## How much film does one reflectance fringe remove during polishing?

I am polishing a low-k carbon-doped oxide film and watching it in situ with a laser of vacuum wavelength 800 nm, which arrives 5° from the normal. The reflected signal rises and falls as the film thins. I was given this formula for the thickness lost in one full cycle:

$$\Delta d=\frac{\lambda}{2\sqrt{n^2-n_0^2\sin^2\theta}} .$$

Three things puzzle me.

1. A slanted ray travels a longer way through the film than a vertical one. Why does the formula then give *more* film per fringe when the angle grows?
2. I don't know the reflection phase of the layers under the film. Why is it missing from the formula?
3. If I divide $\Delta d$ by the fringe period, which removal rate do I get when the rate drifts during the cycle?

---

## Answer

The thickness enters the reflectance through one phase, and a full cycle is a change of that phase by $2\pi$. The layers underneath shift the phase by a constant, which cancels between two equal points of the signal. Dividing by the period gives the time average of the removal rate over that cycle. Here is the derivation.

### Premises and conventions

- The film is homogeneous, isotropic, non-magnetic and transparent, with real index $n$, flat parallel faces and thickness $d$.
- The ambient above it is a transparent, non-magnetic half-space of real index $n_0$. The angle $\theta$ is measured from the normal **in this ambient**, with $0\le\theta<\pi/2$ and $n>n_0\sin\theta$.
- The light is a monochromatic plane wave of vacuum wavelength $\lambda$, polarised either s (electric field perpendicular to the plane of incidence) or p (electric field in that plane).
- The layers below the film are flat, laterally uniform and unchanged during the cycle. They may absorb.
- At each moment the optical field is that of a stationary film with the present thickness.
- Fields vary as $e^{-i\omega t}$. The $z$ axis points down into the film, whose top is at $z=0$ and whose bottom is at $z=d$.

### Step 1: the vertical wave number in the film

Let $x$ be the horizontal direction in the plane of incidence. The boundary conditions must hold at every $x$ along a flat interface, so all waves share the same horizontal wave number. Its value follows from the incident wave:

$$k_x=\frac{2\pi}{\lambda}\,n_0\sin\theta .$$

In the film the wave equation requires $k_x^2+k_z^2=(2\pi n/\lambda)^2$. Hence

$$k_z=\frac{2\pi}{\lambda}\,q,\qquad q=\sqrt{n^2-n_0^2\sin^2\theta}. \tag{1}$$

The premise $n>n_0\sin\theta$ makes $q$ real and positive. In the ambient the same step gives $q_0=n_0\cos\theta$.

One vertical pass through the film therefore changes the phase by

$$\beta=k_z d=\frac{2\pi q d}{\lambda}. \tag{2}$$

### Step 2: matching the fields at the top face

Let $E$ be the tangential electric field and $H$ the tangential magnetic field, with the sign of $H$ chosen positive for a downward wave. Maxwell's curl equations fix their ratio.

For s polarisation, Faraday's law gives $H=k_zE/(\omega\mu_0)=\varepsilon_0c\,q\,E$. For p polarisation, the Ampère–Maxwell law gives $H=\omega\varepsilon_0n^2E/k_z=\varepsilon_0c\,(n^2/q)\,E$. Both cases read

$$H=\varepsilon_0c\,Y E,\qquad Y=q\ \text{(s)},\qquad Y=n^2/q\ \text{(p)}.$$

For an upward wave $k_z$ changes sign, and so does $H/E$. The ambient has $Y_0=q_0$ for s and $Y_0=n_0^2/q_0$ for p.

Let the incident wave have tangential amplitude 1 and the reflected wave $r$. In the film, let the downward and upward waves have amplitudes $a$ and $b$ at $z=0$. At the bottom, the layers below return a fraction $r_b$ of the downward amplitude:

$$b\,e^{-i\beta}=r_b\,a\,e^{i\beta}\quad\Longrightarrow\quad b=u\,a,\qquad u=r_b\,e^{2i\beta}.$$

The coefficient $r_b$ is defined at the film's bottom face. It depends on the wavelength, the angle, the polarisation and the media on both sides of that face, but not on $d$.

Continuity of $E$ and $H$ at the top face gives

$$1+r=a(1+u),\qquad Y_0(1-r)=Y a(1-u).$$

Divide the second equation by $Y_0$, then add it to the first and subtract it from the first:

$$2=\frac{a}{Y_0}\big[(Y_0+Y)+(Y_0-Y)u\big],$$

$$2r=\frac{a}{Y_0}\big[(Y_0-Y)+(Y_0+Y)u\big].$$

Their quotient is

$$r=\frac{r_t+u}{1+r_tu},\qquad r_t=\frac{Y_0-Y}{Y_0+Y}. \tag{3}$$

This includes every internal reflection, because $a$ and $b$ are the total downward and upward amplitudes. Since $Y$ and $Y_0$ are positive, $|r_t|<1$.

### Step 3: the reflectance as a function of thickness

Write $r_b=\rho e^{i\varphi}$ with $\rho\ge0$, and define the total phase

$$\psi=2\beta+\varphi=\frac{4\pi q d}{\lambda}+\varphi. \tag{4}$$

The incident and reflected waves travel in the same ambient at the same angle to the normal, so the reflectance is $R=|r|^2$. Taking the squared modulus of (3) gives

$$R=\frac{r_t^2+\rho^2+2r_t\rho\cos\psi}{1+r_t^2\rho^2+2r_t\rho\cos\psi}. \tag{5}$$

A fringe requires that the signal changes at all. I therefore add the premises $r_t\ne0$ and $0<\rho<1$: both film faces reflect, and the lower one does not return all the power.

It remains to show that $R$ has one maximum per $2\pi$ of phase, and not several. Put $C=\cos\psi$ and differentiate (5):

$$\frac{dR}{dC}=\frac{2r_t\rho\,\big[(1+r_t^2\rho^2)-(r_t^2+\rho^2)\big]}{(1+r_t^2\rho^2+2r_t\rho C)^2}
=\frac{2r_t\rho\,(1-r_t^2)(1-\rho^2)}{(1+r_t^2\rho^2+2r_t\rho C)^2}. \tag{6}$$

The denominator of (5) is at least $(1-|r_t|\rho)^2>0$, so nothing diverges. The derivative (6) has the fixed sign of $r_t$. Thus $R$ is a strictly monotonic function of $\cos\psi$, and it inherits one maximum and one minimum per $2\pi$ from the cosine.

The extreme values occur where $r_t\cos\psi=\pm|r_t|$:

$$R_{\max}=\left(\frac{\rho+|r_t|}{1+\rho|r_t|}\right)^2,\qquad
R_{\min}=\left(\frac{\rho-|r_t|}{1-\rho|r_t|}\right)^2. \tag{7}$$

### Step 4: the film lost in one full cycle

Let $d_A$ and $d_B<d_A$ be the thicknesses at two successive maxima. By Step 3 their phases differ by $2\pi$. Equation (4) then gives

$$2\pi=\psi_A-\psi_B=\frac{4\pi q}{\lambda}(d_A-d_B).$$

The constant $\varphi$ has cancelled, which answers your second question. Solving for the thickness difference,

$$\boxed{\;\Delta d=d_A-d_B=\frac{\lambda}{2q}=\frac{\lambda}{2\sqrt{n^2-n_0^2\sin^2\theta}}\;} \tag{8}$$

Two successive minima give the same result. A neighbouring maximum and minimum differ by $\pi$ in phase, so the film lost between them is $\lambda/(4q)$.

A detector signal $S=A+BR$ with constant $A$ and $B\ne0$ has the same cycle, since its extrema lie at those of $R$.

### Why a longer slanted path gives more film per fringe

Let $\theta_f$ be the angle inside the film. Snell's law, $n\sin\theta_f=n_0\sin\theta$, turns (1) into $q=n\cos\theta_f$.

Now compare the ray reflected at the top with the ray that makes one round trip. The second covers the optical path $2nd/\cos\theta_f$ in the film. That is indeed longer at a larger angle. But it leaves the film a distance $2d\tan\theta_f$ to the side. Up to the common outgoing wavefront, the first ray meanwhile covers the optical path $n_0\,(2d\tan\theta_f)\sin\theta$ in the ambient. The difference is what sets the interference:

$$\frac{2nd}{\cos\theta_f}-2d\tan\theta_f\;n\sin\theta_f
=\frac{2nd\,(1-\sin^2\theta_f)}{\cos\theta_f}=2nd\cos\theta_f=2qd. \tag{9}$$

This difference *shrinks* as the angle grows. More film must then go before it changes by one wavelength, and setting $2q\,\Delta d=\lambda$ reproduces (8).

Near normal incidence the effect is of second order in the angle. With $\sigma=n_0\sin\theta/n$,

$$\Delta d=\frac{\lambda}{2n}\,\frac{1}{\sqrt{1-\sigma^2}}
=\frac{\lambda}{2n}\left(1+\frac{\sigma^2}{2}+O(\sigma^4)\right). \tag{10}$$

### Step 5: from the fringe period to the removal rate

Define the removal rate as $v(t)=-\mathrm{d}d/\mathrm{d}t$, and let it be continuous and positive during the cycle. Then

$$\frac{dR}{dt}=-v\,\frac{dR}{dd},$$

so the signal has its extrema in time at the moments when the film passes the extrema in thickness.

Let successive maxima occur at $t_1$ and $t_2$, with period $T=t_2-t_1$. Integrating the definition of $v$ gives

$$\int_{t_1}^{t_2}v\,dt=d(t_1)-d(t_2)=\Delta d,$$

and therefore

$$\boxed{\;\bar v=\frac1T\int_{t_1}^{t_2}v\,dt=\frac{\Delta d}{T}=\frac{\lambda}{2qT}\;} \tag{11}$$

This answers your third question: the quotient is the mean rate over the cycle. If the rate is constant, it is also the rate at each moment.

For a linear drift, write $v(t)=v_m+g\,(t-t_m)$ with $t_m=(t_1+t_2)/2$. The second term integrates to zero over the cycle, so $\bar v=v_m$. In that case the computed rate belongs to the middle of the cycle, not to its end.

### How input errors reach the rate

Hold $\lambda$ and $n_0\sin\theta$ fixed and take the logarithmic differential of (11). Since $dq/dn=n/q$,

$$\frac{d\bar v}{\bar v}=-\frac{n\,dn}{q^2}-\frac{dT}{T}. \tag{12}$$

An index entered too high thus makes the calculated rate too low. If the errors are bounded by $\delta n$ and $\delta T$, the relative error of the rate is bounded, to first order, by $n\,\delta n/q^2+\delta T/T$.

### Numerical illustration

Take a model low-k carbon-doped oxide film with an assumed index $n=$ 1.4 at 800 nm, under a slurry with an assumed index $n_0=$ 1.33. The light is s-polarised and arrives at 5° in the slurry. For the layers below, assume a reflection coefficient of magnitude $\rho=$ 0.4 and phase $\varphi=$ 2.5 rad. The results belong to this model.

**Film per fringe.** Equation (1) gives $q=$ 1.3952, and (8) gives

$\Delta d=$ 286.7 nm.

At exactly normal incidence the value would be 285.7 nm. The tilt adds 0.34%.

**Signal.** The top face has $r_t=$ −0.0258. By (7), the reflectance swings between 0.143 and 0.178. Because $r_t$ is negative, the maxima lie where $\psi$ is an odd multiple of $\pi$:

$$d_m=\frac{\lambda}{4\pi q}\big[(2m+1)\pi-\varphi\big].$$

For $m=2$ and $m=1$ this gives 602.7 nm and 316.0 nm. Suppose the film passes these two maxima at the made-up readings $t_1=$ 38 s and $t_2=$ 95 s.

The maxima are the same distance $\Delta d$ apart on both curves, although changing $\varphi$ from 2.5 rad to 0.5 rad shifts them along the thickness axis. Plotted is the reflectance (5) against the film thickness $d$ for s-polarised light, with $\lambda=$ 800 nm, $\theta=$ 5°, $n=$ 1.4, $n_0=$ 1.33 and $\rho=$ 0.4 held fixed. The vertical lines mark the two maxima $d_m$ computed above for $\varphi=$ 2.5 rad.

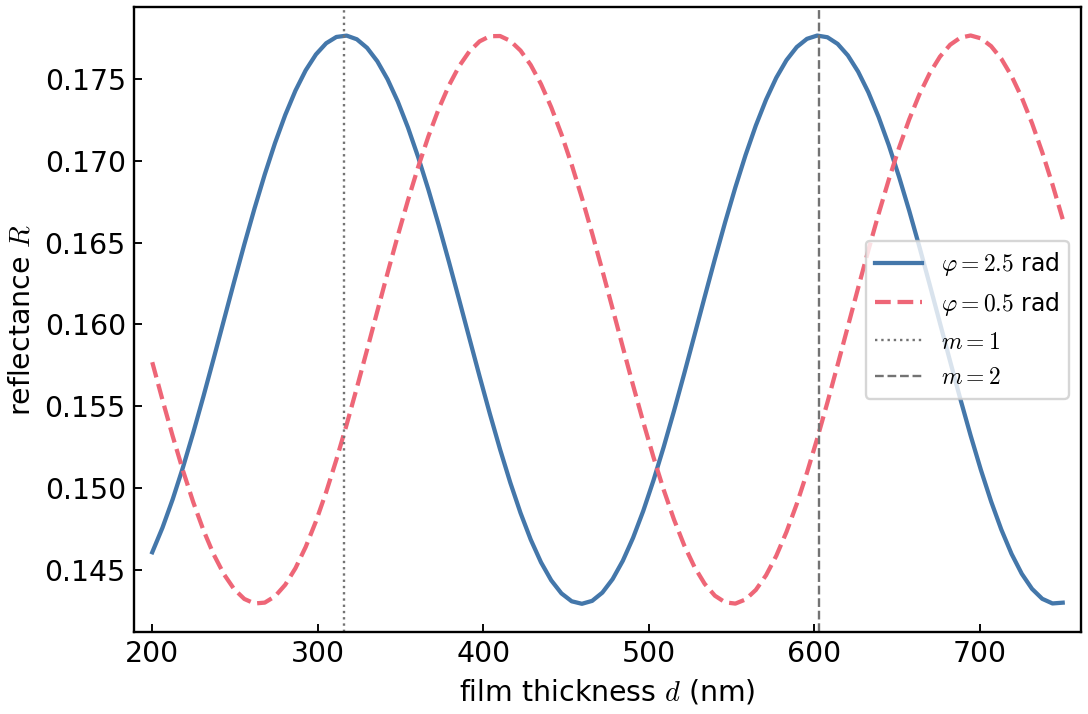

**Rate.** The period is 57 s, so (11) gives

$\bar v=$ 5.03 nm/s, or 302 nm per minute.

**Error.** Let the index be uncertain by an assumed 0.02 and the period by an assumed 1 s. The two terms of the bound are 1.4% and 1.8%, together 3.2%. Treating the incidence as normal would cause a smaller error than this index uncertainty.

**Endpoint.** Suppose another 150 nm must go after the second maximum. That is 0.523 of a fringe. If the rate stays at $\bar v$, polishing should stop 29.8 s after that maximum, with 166 nm of film left.